ENERGETIC-SPAN RATE OF A REGENERATING ETCH SURFACE

QUESTION

A surface site passes through N intermediates in series. One passage removes one formula unit of the solid and leaves an equivalent site one unit deeper.

(a) Derive the steady net removal rate per site from the free energies of the intermediates and transition states.
(b) Check the result against a one-step cycle, the equilibrium condition and a change of starting point.
(c) Identify the free-energy difference that bounds the rate, and find how the rate responds to each free energy.
(d) Evaluate the result for a model of continuous, water-assisted HF etching of SiO2.

RESULT TO BE PROVED

r = (k_B T/h) [exp(−G_r/RT) − 1] / Σ_i Σ_j exp[(T_i − I_j − g_ij)/RT]

Both sums run from 1 to N. The transition state T_i lies between I_i and I_(i+1). The shift is g_ij = G_r for i ≥ j, where T_i follows I_j within the cycle, and g_ij = 0 for i < j. The case i = j belongs to the first group, because T_i directly follows I_i.

PREMISES AND CONVENTIONS

P1. The symbol T without an index is the temperature, and T_i with an index is the molar free energy of transition state i. I_j is the molar free energy of intermediate j. All free energies share one zero.

P2. Each free energy refers to the site, the remaining solid and the gas reservoirs together. The temperature and the partial pressures are held fixed, so a molecule of species s in the gas contributes its chemical potential μ_s at the operating pressure.

P3. The steps form a single closed series: I_1 ⇌ I_2 ⇌ ... ⇌ I_N ⇌ I_(N+1). The state I_(N+1) is the same site configuration as I_1, one formula unit deeper. The free energies therefore satisfy

I_(N+1) = I_1 + G_r,

where G_r is the reaction free energy of one cycle at the operating pressures.

P4. Sites are equivalent and independent. Each site is in one of the N configurations, with probability θ_j for configuration j, irrespective of depth. Hence Σ_j θ_j = 1.

P5. Each step obeys transition-state theory with transmission coefficient 1.

P6. The surface is in a steady state: dθ_j/dt = 0 for every j.

Abbreviations: ν = k_B T/h, q = exp(−G_r/RT), and ρ = r/ν.

SOLUTION TO (a)

Step 1. Rate constants.

By P5 the forward constant of step i and the backward constant of the same step are

k_i = ν exp[−(T_i − I_i)/RT],
k_−i = ν exp[−(T_i − I_(i+1))/RT].

For the last step, P3 gives I_(N+1) = I_1 + G_r, so

k_−N = ν exp[−(T_N − I_1 − G_r)/RT].

If step i consumes an ideal-gas molecule s, then I_i contains μ_s = μ_s° + RT ln(p_s/p°), while in T_i the molecule belongs to the activated complex. The constant k_i is then proportional to p_s. The pressure is thus contained in the free energies, and each step is first order in the site probability.

In the product of the ratios k_i/k_−i all transition-state energies cancel, and the intermediate energies telescope:

Π_i (k_i/k_−i) = exp[(I_1 − I_(N+1))/RT] = exp(−G_r/RT) = q.

The constants are therefore consistent with the thermodynamics of the cycle.

Step 2. One common net rate.

The net rate of step i per site is

r_i = k_i θ_i − k_−i θ_(i+1), with θ_(N+1) = θ_1.

Configuration j is filled by step j − 1 and emptied by step j, so

dθ_j/dt = r_(j−1) − r_j, with r_0 = r_N.

By P6 each difference vanishes. All net rates are equal, and their common value is r. One formula unit is removed per net passage, so r is also the net removal rate per site.

Step 3. A variable that turns rates into differences.

Define a_j = θ_j exp(I_j/RT) for j = 1, ..., N. Insert the rate constants of Step 1 into r = r_i. For i < N this gives

ρ = exp(−T_i/RT) (a_i − a_(i+1)).

For i = N the backward term contains θ_1 exp[(I_1 + G_r)/RT] = a_1 exp(G_r/RT). The same equation therefore holds for i = N if

a_(N+1) = a_1 exp(G_r/RT) = a_1/q.

Multiplication by exp(T_i/RT) gives, for every i from 1 to N,

a_i − a_(i+1) = ρ exp(T_i/RT).   (1)

Step 4. Summation once round the cycle, starting at I_j.

Add equation (1) for i = j, ..., N. The left side telescopes:

a_j − a_1/q = ρ Σ_(i≥j) exp(T_i/RT).   (2)

Add equation (1) for i = 1, ..., j − 1. For j = 1 this sum is empty and both sides are zero:

a_1 − a_j = ρ Σ_(i<j) exp(T_i/RT).   (3)

The unknown a_1 drops out when equation (3) is divided by q and added to equation (2):

a_j (1 − 1/q) = ρ [Σ_(i≥j) exp(T_i/RT) + (1/q) Σ_(i<j) exp(T_i/RT)].

Multiplication by q gives

a_j (q − 1) = ρ [q Σ_(i≥j) exp(T_i/RT) + Σ_(i<j) exp(T_i/RT)].   (4)

The factor q = exp(−G_r/RT) stands with the transition states that follow I_j. This is the origin of g_ij.

Step 5. Normalisation.

Multiply equation (4) by exp(−I_j/RT). The left side becomes θ_j (q − 1). With the definition of g_ij the right side becomes ρ C_j, where

C_j = Σ_i exp[(T_i − I_j − g_ij)/RT].

Thus

θ_j (q − 1) = ρ C_j.   (5)

Sum over j and use Σ_j θ_j = 1:

q − 1 = ρ D, with D = Σ_j C_j.

D is a sum of positive exponentials, so division by D is allowed. With r = νρ,

r = (k_B T/h) [exp(−G_r/RT) − 1] / Σ_i Σ_j exp[(T_i − I_j − g_ij)/RT].   (6)

This is the stated result. For G_r ≠ 0, substitution of ρ = (q − 1)/D into equation (5) also gives the site probabilities:

θ_j = C_j/D.   (7)

For G_r = 0 equation (6) gives ρ = 0, and equation (1) makes all a_j equal. Then θ_j is proportional to exp(−I_j/RT). With every g_ij = 0, C_j has the same proportionality, so equation (7) holds in this case too.

SOLUTION TO (b)

Check 1. One-step cycle.

For N = 1 the site has one configuration, θ_1 = 1, and the rate must equal k_1 − k_−1. From Step 1,

k_1 − k_−1 = ν exp[−(T_1 − I_1)/RT] [1 − exp(G_r/RT)].

Equation (6) contains the single term i = j = 1, with g_11 = G_r:

r = ν [exp(−G_r/RT) − 1] exp[−(T_1 − I_1 − G_r)/RT].

Multiplying out the factor exp(G_r/RT) gives the same expression. With g_11 = 0 the result would differ from k_1 − k_−1 by the factor exp(−G_r/RT), which confirms the assignment for i = j.

Check 2. Equilibrium and direction.

D is positive, so r has the sign of exp(−G_r/RT) − 1. The rate is positive for G_r < 0 and zero for G_r = 0. It is negative for G_r > 0, which means net growth of the solid by the reversed cycle.

Check 3. Zero of free energy.

Adding one constant to all T_i and I_j leaves every difference T_i − I_j and the difference G_r = I_(N+1) − I_1 unchanged. The rate is unchanged.

Check 4. Starting point of the cycle.

Let the count begin at I_2. The old first intermediate and the old first transition state then stand last, with free energies I_1 + G_r and T_1 + G_r. Three groups of pairs are affected.

- T_1 with I_j, j ≥ 2: the old exponent is T_1 − I_j with zero shift. The new one is (T_1 + G_r) − I_j − G_r, which is equal to it.
- T_i with I_1, i ≥ 2: the old exponent is T_i − I_1 − G_r. In the new order T_i precedes this intermediate, so the new exponent is T_i − (I_1 + G_r), which is equal to it.
- T_1 with I_1: both are raised by G_r and keep their order, so the exponent is unchanged.

The remaining pairs keep their energies and their order. D and r are therefore independent of the starting point, since repeated shifts reach every other intermediate.

SOLUTION TO (c)

The span.

Divide numerator and denominator of equation (6) by q:

r = ν [1 − exp(G_r/RT)] / Σ_i Σ_j exp(E_ij/RT),   (8)

E_ij = T_i − I_j for i ≥ j,
E_ij = T_i + G_r − I_j for i < j.

E_ij is the free-energy difference between I_j and the next occurrence of transition state i in the forward direction. For i < j this occurrence lies in the following cycle, where its free energy is T_i + G_r.

Let E be the largest of the N² values E_ij. The double sum is at least exp(E/RT) and at most N² exp(E/RT). For G_r < 0 it follows that

(1/N²) ν [1 − exp(G_r/RT)] exp(−E/RT) ≤ r ≤ ν [1 − exp(G_r/RT)] exp(−E/RT).   (9)

E is the energetic span. The intermediate and the transition state that define it need not be adjacent.

If w denotes the fraction that the pair with the largest E_ij contributes to the double sum, equation (8) becomes

r = w ν [1 − exp(G_r/RT)] exp(−E/RT).   (10)

Response to a transition state.

Let X_i be the fraction of D contributed by all terms that contain T_i:

X_i = (1/D) Σ_j exp[(T_i − I_j − g_ij)/RT], so that Σ_i X_i = 1.

Differentiate ln r from equation (6) for G_r ≠ 0, with the other free energies held fixed. T_i occurs in D alone, so

∂ ln |r|/∂T_i = −X_i/RT.   (11)

A finite increase Δ of T_i multiplies the terms in X_i by exp(Δ/RT) and leaves the others unchanged. Since the numerator of equation (6) is unchanged,

r(before)/r(after) = 1 − X_i + X_i exp(Δ/RT).   (12)

Response to an intermediate.

Change I_j at fixed G_r. For j = 1 this moves I_(N+1) by the same amount. The terms that contain I_j form C_j, and each has the derivative −1/RT times itself. With equation (7),

∂ ln |r|/∂I_j = C_j/(D RT) = θ_j/RT.   (13)

Raising the free energy of an intermediate therefore increases |r| in proportion to the probability of finding the site in that intermediate.

SOLUTION TO (d)

Model cycle.

The overall reaction is SiO2 + 4 HF → SiF4 + 2 H2O. The site starts with one surface SiO2 unit and one adsorbed H2O. In the model this assisting water stays at the site throughout and is part of every transition state. Four HF molecules are taken up one by one. The site contents then have the composition SiF4 + 3 H2O. SiF4 leaves and exposes the next SiO2 unit, and two H2O molecules leave one after the other. The third remains, so the starting configuration is restored. There are N = 7 steps.

HF, H2O and SiF4 have constant partial pressures, as P2 requires. The reaction free energy is

G_r = μ(SiF4) + 2 μ(H2O) − 4 μ(HF) − μ(SiO2).

The temperature is 310 K. All free energies below are assumed parameters of the model, in kJ/mol, at this temperature and at the operating partial pressures. Their zero is placed so that all entries are positive.

Intermediates:
I_1, SiO2 with H2O: 100
I_2, SiO2 with H2O and 1 HF: 110
I_3, SiO2 with H2O and 2 HF: 90
I_4, SiO2 with H2O and 3 HF: 80
I_5, SiO2 with H2O and 4 HF (composition SiF4 + 3 H2O): 65
I_6, next SiO2 with 3 H2O: 40
I_7, next SiO2 with 2 H2O: 10
I_8, next SiO2 with H2O (restored site): 20

Transition states:
T_1, first HF uptake: 150
T_2, second HF uptake: 165
T_3, third HF uptake: 145
T_4, fourth HF uptake: 140
T_5, SiF4 release: 120
T_6, first H2O release: 85
T_7, second H2O release: 60

Evaluation.

The cycle free energy is G_r = I_8 − I_1 = −80 kJ/mol. With RT = 2.58 kJ/mol,

ν = k_B T/h = 6.46 × 10¹² s⁻¹,
q = exp(−G_r/RT) = 3.02 × 10¹³.

The double sum over the 7² pairs is D = 1.35 × 10²⁶. Equation (6) gives

r = ν (q − 1)/D = 1.45 s⁻¹ per site.

Equation (7) gives the site probabilities:

θ_1 = 0.0202
θ_2 = 4.15 × 10⁻⁴
θ_3 = 4.74 × 10⁻⁴
θ_4 = 0.00289
θ_5 = 4.15 × 10⁻⁴
θ_6 = 1.72 × 10⁻⁵
θ_7 = 0.976

The pair T_2 and I_7 contributes 97.2 % of D. This is more than half, so no other pair has a larger E_ij. Since T_2 precedes I_7 in the list, the second line of the definition of E_ij applies:

E = T_2 + G_r − I_7 = 75 kJ/mol.

The site most often carries one surplus product water, and the span ends at the second HF uptake of the next cycle. Equation (10) with this E and w reproduces the rate r found above.

Etch rate.

If a site occupies the area A and a formula unit the volume Ω, each net cycle lowers the surface by d = Ω/A. With an assumed d of 0.3 nm,

v = r d = 0.434 nm/s.

Effect of the water assistance.

Consider a variant of the model in which the adsorbed water gives no help at the second HF uptake. Its T_2 is higher by an assumed Δ of 15 kJ/mol, and all other free energies are kept. In the assisted model X_2 = 0.993. Equation (12) gives

r(assisted)/r(unassisted) = 1 − X_2 + X_2 exp(Δ/RT) = 334.

The unassisted variant therefore has r = 0.00433 s⁻¹ per site and an etch rate of 0.00130 nm/s.

The net removal rate r per site is plotted against T_2 at 310 K, with all other free energies held fixed, together with the upper bound of equation (9); vertical lines mark the assisted and unassisted models. Both models lie on the branch where r falls exponentially with T_2 and nearly follows the bound. Below T_2 = T_1 = 150 kJ/mol the span no longer depends on T_2, and the full rate levels off beneath the bound because several pairs contribute to D.

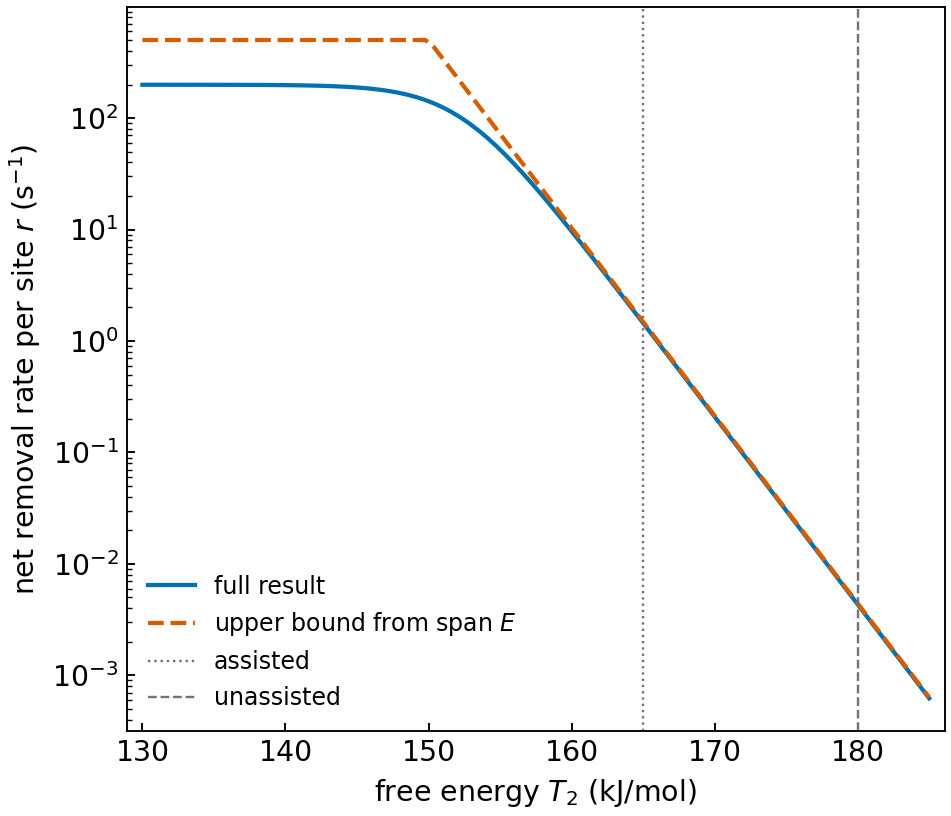

ANSWER

For the assumed free energies, the water-assisted model removes 1.45 SiO2 units per site and second, which corresponds to an etch rate of 0.434 nm/s.